Dear colleague,

A carbon acceptor that holds a hydrogen atom supplies no hole, so hydrogen bound to acceptors lowers the active doping of a base layer. The five problems below lead from one trap to the time needed to drain such a layer.

Conventions: c is the density of mobile hydrogen, b that of bound hydrogen and h = c + b the total, all per volume of layer. N_A is the uniform density of immobile acceptors, each able to bind one hydrogen. D is the diffusivity of mobile hydrogen. Fluxes are positive toward increasing x. The electrostatic potential is taken as uniform, so there is no field drift, and the temperature T is constant.

PROBLEM 1. How much hydrogen is bound?

Mobile hydrogen occupies N_s equivalent interstitial sites per volume, with c much smaller than N_s. A trap is empty or holds one hydrogen in a single configuration, whose energy lies E_b below that of an interstitial site. Traps and mobile hydrogen are in local equilibrium. Find b as a function of c.

Solution. Let μ be the chemical potential of hydrogen and E_i the energy of an interstitial site. Define

  z = exp[(μ − E_i)/(k_B T)].

For dilute interstitials the site occupancy is z, so z = c/N_s.

A trap has two states, empty with weight 1 and filled with weight z exp(E_b/k_B T). Its grand sum is

  Z = 1 + z exp(E_b/k_B T),

and its mean occupancy is

  θ = z d(ln Z)/dz = z exp(E_b/k_B T) / [1 + z exp(E_b/k_B T)].

With the binding constant

  K = exp(E_b/k_B T)/N_s

this becomes

  θ = Kc/(1 + Kc),  b = N_A θ = K N_A c/(1 + Kc).

K has the dimension of a volume. Half of the traps are filled at c = 1/K. The inverse relation, needed below, is Kc = θ/(1 − θ).

PROBLEM 2. Which diffusivity follows from the trapping?

Bound hydrogen doesn't move. Derive the transport equations for c and for h, and express the diffusivity through c.

Solution. Mobile hydrogen alone carries the flux, J = −D ∂c/∂x, while conservation applies to the total:

  ∂h/∂t = D ∂²c/∂x².

Local equilibrium makes h a function of c,

  h = c + K N_A c/(1 + Kc),

with the slope

  dh/dc = 1 + K N_A/(1 + Kc)².

The square arises because the slope of the isotherm enters, and not the ratio b/c, which is K N_A/(1 + Kc).

Inserting ∂h/∂t = (dh/dc) ∂c/∂t gives the equation for the mobile density:

  ∂c/∂t = D_eff(c) ∂²c/∂x²,
  D_eff(c) = D / [1 + K N_A/(1 + Kc)²].

Here D_eff stands in front of the second derivative. For the total density, ∂c/∂x = (dc/dh) ∂h/∂x turns the flux into J = −D_eff ∂h/∂x, so that

  ∂h/∂t = ∂/∂x [D_eff ∂h/∂x].

Thus D_eff is the Fick diffusivity of the total hydrogen. The two equations describe the same motion. Placing D_eff inside the derivative in the equation for c would add a term (dD_eff/dc)(∂c/∂x)², which conservation doesn't contain.

If a profile of h is what you have, the isotherm gives Kc² + (1 + K N_A − Kh)c − h = 0, whose positive root is

  c = ½{Kh − K N_A − 1 + √[(Kh − K N_A − 1)² + 4Kh]}/K.

This c goes into D_eff(c).

PROBLEM 3. What does the dilute tail do?

(a) Show where D_eff is smallest, and where it reaches D/2. (b) Hydrogen enters an initially empty half-space x > 0 whose surface is held at c = c_s. Determine how the points of fixed c move.

Solution. (a) Differentiation gives

  dD_eff/dc = 2N_A K² D (1 + Kc) / [(1 + Kc)² + K N_A]²,

which is positive. The diffusivity therefore rises with c from its dilute limit

  D_0 = D/(1 + K N_A)

toward D. Since 1 + Kc = 1/(1 − θ), it can also be written with the passivated fraction θ:

  D_eff = D / [1 + K N_A (1 − θ)²].

For K N_A > 1 the value D/2 is reached when (1 + Kc)² = K N_A, that is at

  c = (√(K N_A) − 1)/K,  1 − θ = 1/√(K N_A).

Strong trapping therefore keeps the diffusivity below D/2 until the traps are nearly full.

(b) The equation and the boundary data keep their form when x is multiplied by a factor and t by its square. The solution thus depends on ξ = x/√t alone, c = C(ξ). With primes for d/dξ,

  ∂c/∂t = −½(ξ/t) C′,  ∂²c/∂x² = C″/t,

and the transport equation becomes

  −(ξ/2) C′ = D_eff(C) C″, or C″/C′ = −ξ/[2 D_eff(C)].

Integration of the last form shows that C′ keeps one sign, so C falls steadily from c_s to zero. Each density c then belongs to one value ξ(c), and its position and speed are

  x = ξ(c) √t,  dx/dt = ξ(c)/(2√t).

A lower density has a larger ξ. Its point lies further ahead and moves faster, although the local diffusivity there is smaller. The small D_eff acts on the shape: at a given ξ, the gradient dies out at the relative rate ξ/(2D_eff), which is greatest for D_eff = D_0. Trapping cuts the tail short.

PROBLEM 4. How long does a loaded layer take to drain?

A layer 0 < x < w starts with uniform mobile density c_i. The face x = 0 is sealed, ∂c/∂x = 0. The face x = w is open, c = 0. Enclose the time at which c has fallen to c_f or below everywhere, with c_f < c_i.

Solution. First take a constant diffusivity D_c and call the solution U. Its modes are cos[(m+½)πx/w] with m = 0, 1, 2, …, and the uniform start has the coefficients

  (2c_i/w) ∫₀^w cos[(m+½)πx/w] dx = 2c_i(−1)^m/[(m+½)π].

At the sealed face this gives U(0,t) = c_i S(t/τ), where

  S(s) = (2/π) Σ_m [(−1)^m/(m+½)] exp[−4(m+½)² s],
  τ = 4w²/(π² D_c).

The comparison principle now carries this over to the varying diffusivity. It states: if ∂v/∂t − A ∂²v/∂x² ≥ 0 with a positive bounded A(x,t), and if v ≥ 0 at the start and at the open face while ∂v/∂x = 0 at the sealed face, then v ≥ 0 throughout.

Step 1. Applied to c_i − U, the principle gives U ≤ c_i. The profile at time s thus lies nowhere above the starting profile. Applied to U(x,t) − U(x,t+s), it shows that this order persists. Hence ∂U/∂t ≤ 0, and so ∂²U/∂x² ≤ 0. With zero slope at x = 0, U is largest there.

Step 2. Choose D_c = D_0. Because D_eff(c) ≥ D_0 and U is concave,

  ∂U/∂t = D_0 ∂²U/∂x² ≥ D_eff(c) ∂²U/∂x².

The difference v = U − c then meets the conditions with A = D_eff(c), so c ≤ U.

Step 3. Choose D_c = D_i = D_eff(c_i). Applied to c_i − c, the principle gives c ≤ c_i, hence D_eff(c) ≤ D_i. The inequality of step 2 is reversed, and c ≥ U for this choice.

Let s* solve S(s*) = c_f/c_i. The draining time t_d then obeys

  4w² s*/(π² D_i) ≤ t_d ≤ 4w² s*/(π² D_0).

If the first term of the series suffices, s* = ln[4c_i/(π c_f)]. The upper limit contains the dilute diffusivity D_0, the smallest value that D_eff takes.

PROBLEM 5. The carbon-doped InGaAs base at 500 °C

Growth is stopped after the base, and the layer is held at 500 °C in a gas free of hydrogen. The base is w = 50 nm thick and contains N_A = 3 × 10¹⁹ cm⁻³ carbon acceptors. A uniform fraction θ_i = 0.5 of them is passivated at the start. How long must the hold last for the passivated fraction to be at most θ_f = 0.01 everywhere?

Treat the base as a model layer with these assumed parameters: binding energy E_b = 1.0 eV, interstitial site density N_s = 2 × 10²² cm⁻³ and mobile diffusivity D = 10⁻⁸ cm²/s. Assume also that the collector side is sealed and that the open surface removes hydrogen fast enough to keep c = 0 there.

Solution. The thermal energy is k_B T = 66.6 meV. Problem 1 gives

  K = 1.65 × 10⁻¹⁶ cm³,  K N_A = 4950.

The dilute diffusivity is then

  D_0 = D/(1 + K N_A) = 2.02 × 10⁻¹² cm²/s.

With c = θ/[K(1 − θ)] and the θ form of D_eff, the model gives these values:

  θ → 0:  c → 0,  D_eff → 2.02 × 10⁻¹² cm²/s
  θ = 0.5:  c = 6.06 × 10¹⁵ cm⁻³,  D_eff = 8.07 × 10⁻¹² cm²/s
  θ = 0.9:  c = 5.45 × 10¹⁶ cm⁻³,  D_eff = 1.98 × 10⁻¹⁰ cm²/s
  θ = 0.99:  c = 6.00 × 10¹⁷ cm⁻³,  D_eff = 6.69 × 10⁻⁹ cm²/s

The largest c in this list is below a thousandth of N_s, in line with the dilute premise of Problem 1. The value D/2 is reached at θ = 1 − 1/√(K N_A) = 0.9858.

Most of the rise in D_eff, on a logarithmic scale, lies between the density that fills half of the traps and the density at which D/2 is reached. The plot shows D_eff(c) for the base at 500 °C with N_A = 3 × 10¹⁹ cm⁻³ and the assumed values of E_b, N_s and D given above. On either side of this rise the curve levels off, toward D_0 at low c and toward D at high c.

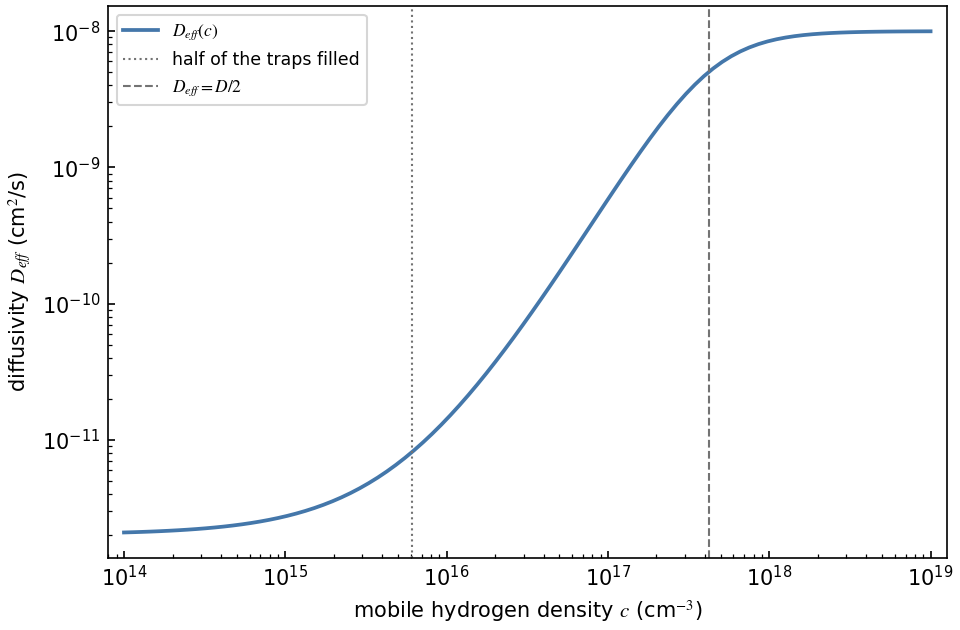

For the hold, the ratio of final to initial mobile density is

  c_f/c_i = θ_f(1 − θ_i)/[θ_i(1 − θ_f)] = 0.0101.

The series gives s* = 4.84, and its first term alone gives the same root to within one part in a million. The two time constants are

  4w²/(π² D_i) = 1.25 s,  4w²/(π² D_0) = 5.02 s,

and the draining time is enclosed by

  6.07 s ≤ t_d ≤ 24.3 s.

A hold of 24.3 s therefore suffices in this model, and one shorter than 6.07 s leaves the sealed side above the target. At the end of a sufficient hold, the active acceptor density is at least N_A(1 − θ_f) = 2.97 × 10¹⁹ cm⁻³ throughout the base.

The assumed binding energy enters exponentially. Raising E_b by 0.1 eV, with all else unchanged, multiplies the sufficient time by

  [1 + K N_A exp(ΔE_b/k_B T)]/(1 + K N_A) = 4.49.

The thickness enters as w², so a base of twice the thickness needs four times the hold at the same doping and the same initial and final fractions.